# Hydrogen desorption from a mixed Si/Ge(100) surface: the low-coverage constant

## Model and conventions

I take a (100) surface whose top layer carries half a monolayer of Ge. In my model this layer consists of Si–Si and Ge–Ge dimers, with a fraction $y$ of Ge dimers. The adsorbed unit is a pair of H atoms on one dimer. It stays intact, moves between dimers as a unit and leaves as one H$_2$ molecule. A dimer holds at most one pair, pairs on different dimers do not interact, and nothing adsorbs from the gas.

Because the pair is intact, the loss from each kind of dimer is first order in the number of pairs on dimers of that kind. Two separate atoms that first had to meet would give, by mass action, a loss quadratic in the coverage.

My symbols are:

- $\theta$: pairs per dimer, which equals H atoms per surface atom;
- $k_\mathrm{Si}$, $k_\mathrm{Ge}$: probability per unit time that a pair on a Si or Ge dimer desorbs;
- $\Delta$: the energy by which a pair is bound more weakly on Ge than on Si, counted per pair;
- $z=e^{-\Delta/k_\mathrm{B}T}$ and $q=yz+1-y$.

The claim to derive is that, for rapid exchange and $\theta\to0$, $-d\theta/dt=k_\mathrm{eff}\theta$ with

$$k_\mathrm{eff}=\frac{y\,k_\mathrm{Ge}\,z+(1-y)\,k_\mathrm{Si}}{y\,z+1-y}.$$

## Route A: one chemical potential for all pairs

Here I let exchange keep the pairs in equilibrium among the dimers while the total coverage falls. All pairs then share one chemical potential $\mu$.

An empty dimer has statistical weight 1. A pair on Si has energy $-\varepsilon$ and internal partition function $g$, so an occupied Si dimer has weight

$$x=g\,e^{(\mu+\varepsilon)/k_\mathrm{B}T}.$$

On Ge the energy is $-\varepsilon+\Delta$. With the same $g$, the weight is $zx$. The grand partition functions of single dimers are $1+x$ and $1+zx$, and applying $x\,\partial\ln/\partial x$ gives the mean occupations

$$n_\mathrm{Si}=\frac{x}{1+x},\qquad n_\mathrm{Ge}=\frac{zx}{1+zx}.$$

Coverage and loss are sums over the two kinds of dimer:

$$\theta=y\,n_\mathrm{Ge}+(1-y)\,n_\mathrm{Si},\qquad -\frac{d\theta}{dt}=y\,k_\mathrm{Ge}n_\mathrm{Ge}+(1-y)\,k_\mathrm{Si}n_\mathrm{Si}.$$

Since $\theta$ grows monotonically with $x$ and vanishes at $x=0$, low coverage means small $x$. To first order, $n_\mathrm{Si}=x$ and $n_\mathrm{Ge}=zx$. Hence

$$\theta=qx,\qquad -\frac{d\theta}{dt}=\left[y\,k_\mathrm{Ge}z+(1-y)k_\mathrm{Si}\right]x.$$

Dividing the second relation by the first removes $x$ and leaves the claimed $k_\mathrm{eff}$.

**The next order in coverage.** I define $k(\theta)=-(d\theta/dt)/\theta$ and the low-coverage share of pairs that sit on Ge,

$$f=\frac{yz}{q},\qquad 1-f=\frac{1-y}{q}.$$

Then $k_\mathrm{eff}=f k_\mathrm{Ge}+(1-f)k_\mathrm{Si}$. Using $n_\mathrm{Si}=x-x^2$ and $n_\mathrm{Ge}=zx-z^2x^2$ to second order, I find

$$k=k_\mathrm{eff}-\frac{x}{q}\left[yz^2(k_\mathrm{Ge}-k_\mathrm{eff})+(1-y)(k_\mathrm{Si}-k_\mathrm{eff})\right]+O(x^2).$$

The two differences are $k_\mathrm{Ge}-k_\mathrm{eff}=(1-f)(k_\mathrm{Ge}-k_\mathrm{Si})$ and $k_\mathrm{Si}-k_\mathrm{eff}=-f(k_\mathrm{Ge}-k_\mathrm{Si})$. With $yz=fq$, $1-y=(1-f)q$ and $x=\theta/q+O(\theta^2)$, this becomes

$$k(\theta)=k_\mathrm{eff}+f(1-f)(1-z)(k_\mathrm{Ge}-k_\mathrm{Si})\frac{\theta}{q}+O(\theta^2).$$

For $\Delta>0$, $0<y<1$ and $k_\mathrm{Ge}>k_\mathrm{Si}$ the correction is positive: the Si dimers saturate first, which pushes a larger share of the pairs onto Ge.

## Route B: the life of a single hopping pair

Now I postulate no equilibrium. I follow one pair through its hops until it desorbs. At low coverage the chance that a target dimer is occupied is of order $\theta$ and drops out, so each pair moves as if alone.

Each hop aims at a dimer drawn at random from the surface, and all hops cross a saddle of the same energy with the same prefactor. A pair on Si hops at rate $w$. A pair on Ge starts higher by $\Delta$, faces a barrier lower by $\Delta$, and hops at rate $w/z$. The transfer rates between the two kinds of dimer are therefore

$$a=yw\quad(\mathrm{Si}\to\mathrm{Ge}),\qquad b=\frac{(1-y)w}{z}\quad(\mathrm{Ge}\to\mathrm{Si}).$$

Their sum and the share of $a$ in it are

$$W=a+b=\frac{wq}{z},\qquad \frac{a}{W}=\frac{yz}{q}=f.$$

The factor $z$ has entered here through barrier heights. The probabilities $p_\mathrm{Si}$ and $p_\mathrm{Ge}$ that the pair is still adsorbed on each kind of dimer obey

$$\frac{dp_\mathrm{Si}}{dt}=-(k_\mathrm{Si}+a)p_\mathrm{Si}+b\,p_\mathrm{Ge},\qquad
\frac{dp_\mathrm{Ge}}{dt}=a\,p_\mathrm{Si}-(k_\mathrm{Ge}+b)p_\mathrm{Ge}.$$

A solution proportional to $e^{-\lambda t}$ requires

$$(k_\mathrm{Si}+a-\lambda)(k_\mathrm{Ge}+b-\lambda)-ab=0.$$

Multiplying out, with $a=fW$ and $b=(1-f)W$, gives

$$\lambda^2-B\lambda+C=0,$$

$$B=k_\mathrm{Si}+k_\mathrm{Ge}+W,\qquad C=k_\mathrm{Si}k_\mathrm{Ge}+W\left[fk_\mathrm{Ge}+(1-f)k_\mathrm{Si}\right].$$

For $0<y<1$ the discriminant equals $(k_\mathrm{Si}+a-k_\mathrm{Ge}-b)^2+4ab>0$, so there are two distinct real decay constants $\lambda_-<\lambda_+$. I write the smaller one as

$$\lambda_-=\frac{2C}{B+\sqrt{B^2-4C}}.$$

Rapid exchange means $W\to\infty$ at fixed $f$. Then $C/W\to fk_\mathrm{Ge}+(1-f)k_\mathrm{Si}$, while $B/W\to1$ and $\sqrt{B^2-4C}/W\to1$. Therefore

$$\lambda_-\to fk_\mathrm{Ge}+(1-f)k_\mathrm{Si}=\frac{y\,k_\mathrm{Ge}z+(1-y)k_\mathrm{Si}}{yz+1-y}=k_\mathrm{eff}.$$

I still have to show that this root governs the whole decay. The survival probability $S=p_\mathrm{Si}+p_\mathrm{Ge}$ has the form $S=Ae^{-\lambda_-t}+(1-A)e^{-\lambda_+t}$. Its initial slope is $-k_0$, where $k_0$ is the average of $k_\mathrm{Si}$ and $k_\mathrm{Ge}$ over the starting position. This fixes

$$1-A=\frac{k_0-\lambda_-}{\lambda_+-\lambda_-}.$$

Since $\lambda_+=B-\lambda_-$ grows as $W$ while the numerator stays bounded, $1-A\to0$. Hence $S\to e^{-k_\mathrm{eff}t}$ for every starting position. The pairs are independent, so $\theta(t)=\theta(0)S(t)$ decays with the same constant.

**The next order in exchange.** I insert $\lambda_-=k_\mathrm{eff}+c/W$ into the quadratic equation. The terms of order $W^0$ give

$$c=(k_\mathrm{eff}-k_\mathrm{Si})(k_\mathrm{eff}-k_\mathrm{Ge})=-f(1-f)(k_\mathrm{Ge}-k_\mathrm{Si})^2,$$

so that

$$\lambda_-=k_\mathrm{eff}-\frac{f(1-f)(k_\mathrm{Ge}-k_\mathrm{Si})^2}{W}+O(W^{-2}).$$

For unequal constants the leading correction is negative: the kind of dimer that desorbs faster is drained below its equilibrium share.

## What each route assumes

Both routes use the model stated at the start: intact pairs, two kinds of dimer, one desorption constant for each kind, no readsorption and low coverage. They differ in what they add.

| | Route A | Route B |
|---|---|---|
| Distribution over dimers | equilibrium at every instant | follows from the hop rates |
| Origin of $z$ | Boltzmann weights with equal $g$ | barrier heights with equal prefactors |
| Hop geometry | not needed | random target dimer |
| Correction obtained | finite coverage | finite exchange rate |

If the internal partition functions differ, Route A goes through with $z$ replaced by $(g_\mathrm{Ge}/g_\mathrm{Si})e^{-\Delta/k_\mathrm{B}T}$. In Route B, the ratio of the Si→Ge hop prefactor to the Ge→Si one takes the same place. Detailed balance makes the two ratios equal.

## Numbers for the half-monolayer model

I set $T$ = 700 K and $y$ = 0.5. For desorption I use $k_i=\nu e^{-E_i/k_\mathrm{B}T}$ with these assumed parameters: $\nu$ = 10¹⁵ s$^{-1}$, $E_\mathrm{Si}$ = 2.5 eV, $E_\mathrm{Ge}$ = 2.0 eV and $\Delta$ = 0.3 eV. For hops starting on Si I assume a prefactor of 10¹³ s$^{-1}$ and a barrier of 1.5 eV. All results below belong to this model.

| Quantity | Value |
|---|---|
| $k_\mathrm{Si}$ | 0.00100 s$^{-1}$ |
| $k_\mathrm{Ge}$ | 3.99 s$^{-1}$ |
| $z$ | 0.00692 |
| share of pairs on Ge, $f$ | 0.00687 |
| $k_\mathrm{eff}$ | 0.0284 s$^{-1}$ |
| $k_\mathrm{eff}/k_\mathrm{Si}$ | 28.3 |
| exchange rate $W$ | 1.15 × 10⁴ s$^{-1}$ |

The mean lifetime of a pair is $1/k_\mathrm{eff}$ = 35.2 s, against 998 s for $y=0$. Averaging the two constants by area, $yk_\mathrm{Ge}+(1-y)k_\mathrm{Si}$, would overestimate $k_\mathrm{eff}$ by a factor of 70.2, because it ignores how few pairs sit on Ge.

The curves for $k_\mathrm{eff}$ and for the average by area meet only at $y=0$ and $y=1$, and at every composition in between $k_\mathrm{eff}$ is the lower one. Both are plotted against the fraction $y$ of Ge dimers at $T$ = 700 K and $\Delta$ = 0.3 eV, with $k_\mathrm{Si}$ and $k_\mathrm{Ge}$ held at the values in the table.

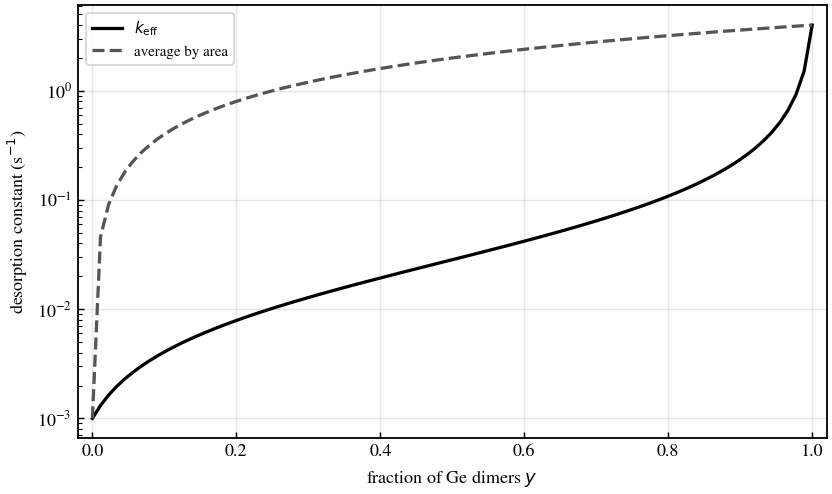

The fraction of the desorbing flux that leaves through Ge is

$$\varphi=\frac{y\,k_\mathrm{Ge}z}{y\,k_\mathrm{Ge}z+(1-y)k_\mathrm{Si}},$$

which is 0.965 here. The Ge dimers thus hold less than a hundredth of the pairs and carry more than nine tenths of the flux.

**Both corrections.** At $\theta$ = 0.01 the linear coverage term raises the constant by a fraction 0.019 of $k_\mathrm{eff}$. At vanishing coverage, the leading term of finite exchange lowers it by a fraction 3.3 × 10⁻⁴.

**When Ge helps strongly.** I measure energies from a pair on Si. The top of the desorption barrier lies at $E_\mathrm{Si}$ for the Si exit and at $E_\mathrm{Ge}+\Delta$ for the Ge exit. With $\delta=E_\mathrm{Si}-E_\mathrm{Ge}-\Delta$ and equal prefactors, $k_\mathrm{Ge}z=k_\mathrm{Si}e^{\delta/k_\mathrm{B}T}$, and so

$$\frac{k_\mathrm{eff}}{k_\mathrm{Si}}=\frac{y\,e^{\delta/k_\mathrm{B}T}+1-y}{yz+1-y}.$$

For $\delta=0$ and $0<y<1$ this is $1/(yz+1-y)<1/(1-y)$, which is less than 2 at $y=1/2$. A gain beyond that bound requires the top of the Ge barrier to lie below that of Si, and here it does so by $\delta$ = 0.200 eV.

**Arrhenius slope.** With $\beta=1/k_\mathrm{B}T$ and temperature-independent $\nu$, $E_i$ and $\Delta$, differentiating $\ln k_\mathrm{eff}$ gives

$$E_\mathrm{app}=-\frac{d\ln k_\mathrm{eff}}{d\beta}=\varphi(E_\mathrm{Ge}+\Delta)+(1-\varphi)E_\mathrm{Si}-f\Delta.$$

The first two terms come from the numerator of $k_\mathrm{eff}$ and the last from its denominator. The model gives $E_\mathrm{app}$ = 2.30 eV. This lies above $E_\mathrm{Ge}$, because almost all pairs sit on Si and must climb by $\Delta$ to reach the Ge exit, through which most of the flux leaves.